\section*{Centre-to-edge timing walk: the straight-edge assumption}

\paragraph{What the threshold measures.}
A photon seeds an avalanche at time $t=0$ at one point of the multiplication layer of a single-photon avalanche diode (SPAD). We take a sharp front that spreads from the seed in the plane of the layer at speed $v$ and stops at the boundary of the active region. The current density is $J$ behind the front and zero ahead of it; $v$ and $J$ are uniform and constant in time. The active region is convex, so the straight path from the seed to any other point stays inside it. The conducting area is then the part $A(r)$ of the region within a distance $r=vt$ of the seed, and a current threshold $I$ is crossed when
\begin{equation}
J\,A(vt)=I .
\label{eq:threshold}
\end{equation}

\paragraph{Where the straight edge enters.}
A central seed fills a disc, $A=\pi r^2$. A seed on a straight edge fills a half-disc, $A=\pi r^2/2$. The respective radii at threshold are
\begin{equation}
r_c=\sqrt{\frac{I}{\pi J}},\qquad r_0=\sqrt2\,r_c ,
\end{equation}
and the walk, defined as the edge crossing time minus the central one, is
\begin{equation}
\Delta t_0=\frac{r_0-r_c}{v}=\frac{\sqrt2-1}{v}\sqrt{\frac{I}{\pi J}} ,
\label{eq:straight}
\end{equation}
with $\sqrt2-1\approx$ 0.414. Straightness enters through the half-disc: the front is taken to subtend the angle $\pi$ at the seed for every $r$. We drop this assumption and keep the others.

\paragraph{The angle left by a curved rim.}
Let the active region be a disc of radius $R$, with $0<I<\pi R^2J$. Then $r_c<R$, and the central crossing time remains $r_c/v$. Put the seed on the rim and measure the angle $\theta$ from the inward normal. A point $(r,\theta)$ lies in the active region if
\begin{equation}
r^2-2rR\cos\theta+R^2\le R^2,
\quad\text{that is,}\quad
\cos\theta\ge\frac{r}{2R}.
\end{equation}
For $r\le 2R$ the front therefore subtends $2\arccos(r/2R)$, and its length is
\begin{equation}
\frac{dA}{dr}=2r\arccos\frac{r}{2R}=\pi r-2r\arcsin\frac{r}{2R}.
\label{eq:arc}
\end{equation}
Integration from $A(0)=0$ gives
\begin{equation}
A(r)=r^2\arccos\frac{r}{2R}+2R^2\arcsin\frac{r}{2R}-\frac r2\sqrt{4R^2-r^2}.
\label{eq:area}
\end{equation}
This area rises monotonically to $\pi R^2$ at $r=2R$, so Eq.~\eqref{eq:threshold} has a single root $r_e$ for the rim seed. The walk becomes $\Delta t=(r_e-r_c)/v$.

\paragraph{From missing area to extra delay.}
Inserting $\arcsin x=x+x^3/6+\dots$ into Eq.~\eqref{eq:arc} and integrating term by term yields
\begin{equation}
A(r)=\frac{\pi r^2}{2}-\frac{r^3}{3R}-\frac{r^5}{120R^3}-\dots
\end{equation}
At threshold this equals $I/J=\pi r_0^2/2$. With $y=r_e/r_0$ and the small parameter $\epsilon=r_0/R$, the condition reads
\begin{equation}
y^2-\frac{2\epsilon}{3\pi}\,y^3+O(\epsilon^3)=1 .
\end{equation}
Set $y=1+a\epsilon+b\epsilon^2+\dots$. The terms in $\epsilon$ require $2a=2/(3\pi)$, and those in $\epsilon^2$ require $a^2+2b=2a/\pi$. Hence $a=1/(3\pi)$ and $b=5/(18\pi^2)$, and the walk is $\Delta t=\Delta t_0+\delta t_1+\delta t_2+\dots$ with
\begin{equation}
\delta t_1=\frac{r_0^2}{3\pi Rv}=\frac{2I}{3\pi^2JRv},
\qquad
\delta t_2=\frac{5\epsilon}{6\pi}\,\delta t_1 .
\label{eq:correction}
\end{equation}
The first correction is the leading missing area, $r_0^3/(3R)$, divided by the rate $\pi r_0v$ at which the half-disc grows.

\paragraph{The sign does not depend on the expansion.}
Since $\arcsin x>x$ for $0<x\le1$, Eq.~\eqref{eq:arc} implies $A<\pi r^2/2-r^3/(3R)$. At threshold this gives $r_e^2-r_0^2>2r_e^3/(3\pi R)$, so $r_e>r_0$. Dividing by $r_e+r_0$, which is less than $2r_e$, we find
\begin{equation}
r_e-r_0>\frac{r_e^2}{3\pi R}>\frac{r_0^2}{3\pi R}.
\end{equation}
Thus $\Delta t>\Delta t_0+\delta t_1$ throughout $0<I<\pi R^2J$: curvature lengthens the walk, and the first correction is a lower bound on the increase.

\paragraph{What ``nearly straight'' means.}
The ratio of the first correction to Eq.~\eqref{eq:straight} is
\begin{equation}
\eta=\frac{\delta t_1}{\Delta t_0}
=\frac{2(\sqrt2+1)}{3\pi}\sqrt{\frac{I}{\pi R^2J}} .
\label{eq:ratio}
\end{equation}
The front speed cancels. The edge counts as nearly straight when the square root of the threshold, taken as a fraction of the current $\pi R^2J$ of the fully conducting device, is small compared with one.

\paragraph{The size in a model silicon SPAD.}
Take the assumed parameters $R=$ 5~$\mu$m, $v=$ 10~$\mu$m/ns and $J=$ 0.01~mA/$\mu$m$^2$; the numbers that follow belong to this model. The fully conducting device carries 0.785~mA. Let the threshold be lowered from 0.1~mA to 0.02~mA. The last row of the table comes from solving Eq.~\eqref{eq:threshold} numerically with the area of Eq.~\eqref{eq:area}.

\begin{center}
\begin{tabular}{lcc}
\hline
Threshold $I$ (mA) & 0.1 & 0.02 \\
\hline
$r_c$ ($\mu$m) & 1.78 & 0.798 \\
$\epsilon$ & 0.505 & 0.226 \\
$\Delta t_0$ (ps) & 73.90 & 33.05 \\
$\delta t_1$ (ps) & 13.51 & 2.70 \\
$\delta t_2$ (ps) & 1.81 & 0.16 \\
$\eta$ (\%) & 18.3 & 8.2 \\
$\Delta t$ (ps) & 89.74 & 35.93 \\
\hline
\end{tabular}
\end{center}

By Eqs.~\eqref{eq:straight}, \eqref{eq:correction} and \eqref{eq:ratio}, lowering the threshold divides $\Delta t_0$ and $\eta$ by 2.24 and $\delta t_1$ by 5.0. At 0.02~mA the first correction adds 2.70~ps, or 8.2\%, to the straight-edge walk of 33.05~ps. It accounts for 94\% of the whole increase of 2.88~ps caused by the curvature of the rim.

The threshold $I$ is varied in the figure, which compares the numerical walk $\Delta t$ with $\Delta t_0$ and $\Delta t_0+\delta t_1$ at fixed $R=$ 5~$\mu$m, $v=$ 10~$\mu$m/ns and $J=$ 0.01~mA/$\mu$m$^2$; vertical lines mark the two thresholds of the table. At low thresholds the walk approaches the straight-edge law $\Delta t_0\propto\sqrt I$, a straight line on these logarithmic axes. The sum $\Delta t_0+\delta t_1$ follows the walk to higher thresholds but always lies below it, and the gap widens as $I$ nears the 0.785~mA of the fully conducting device.

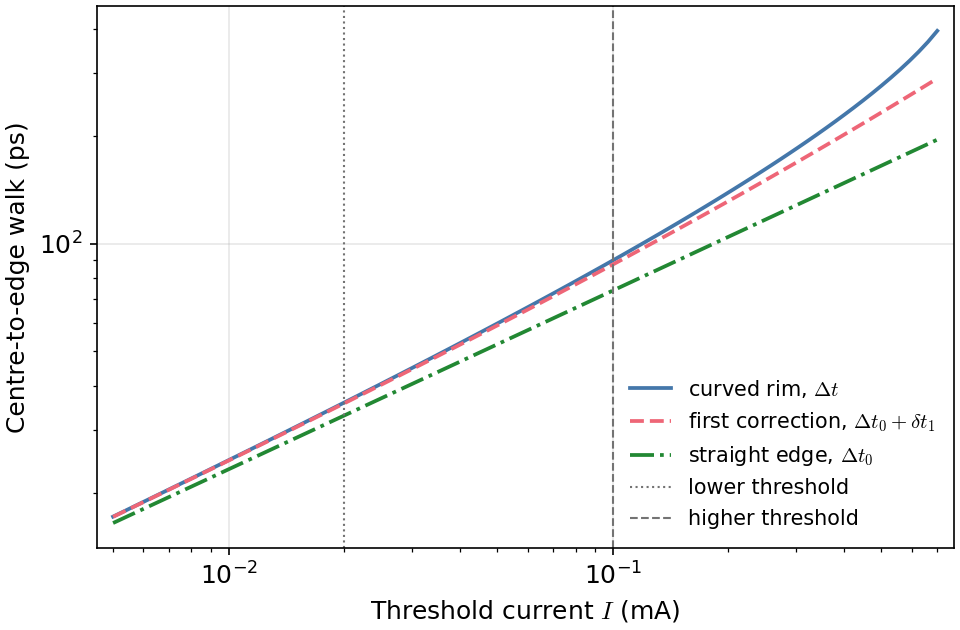

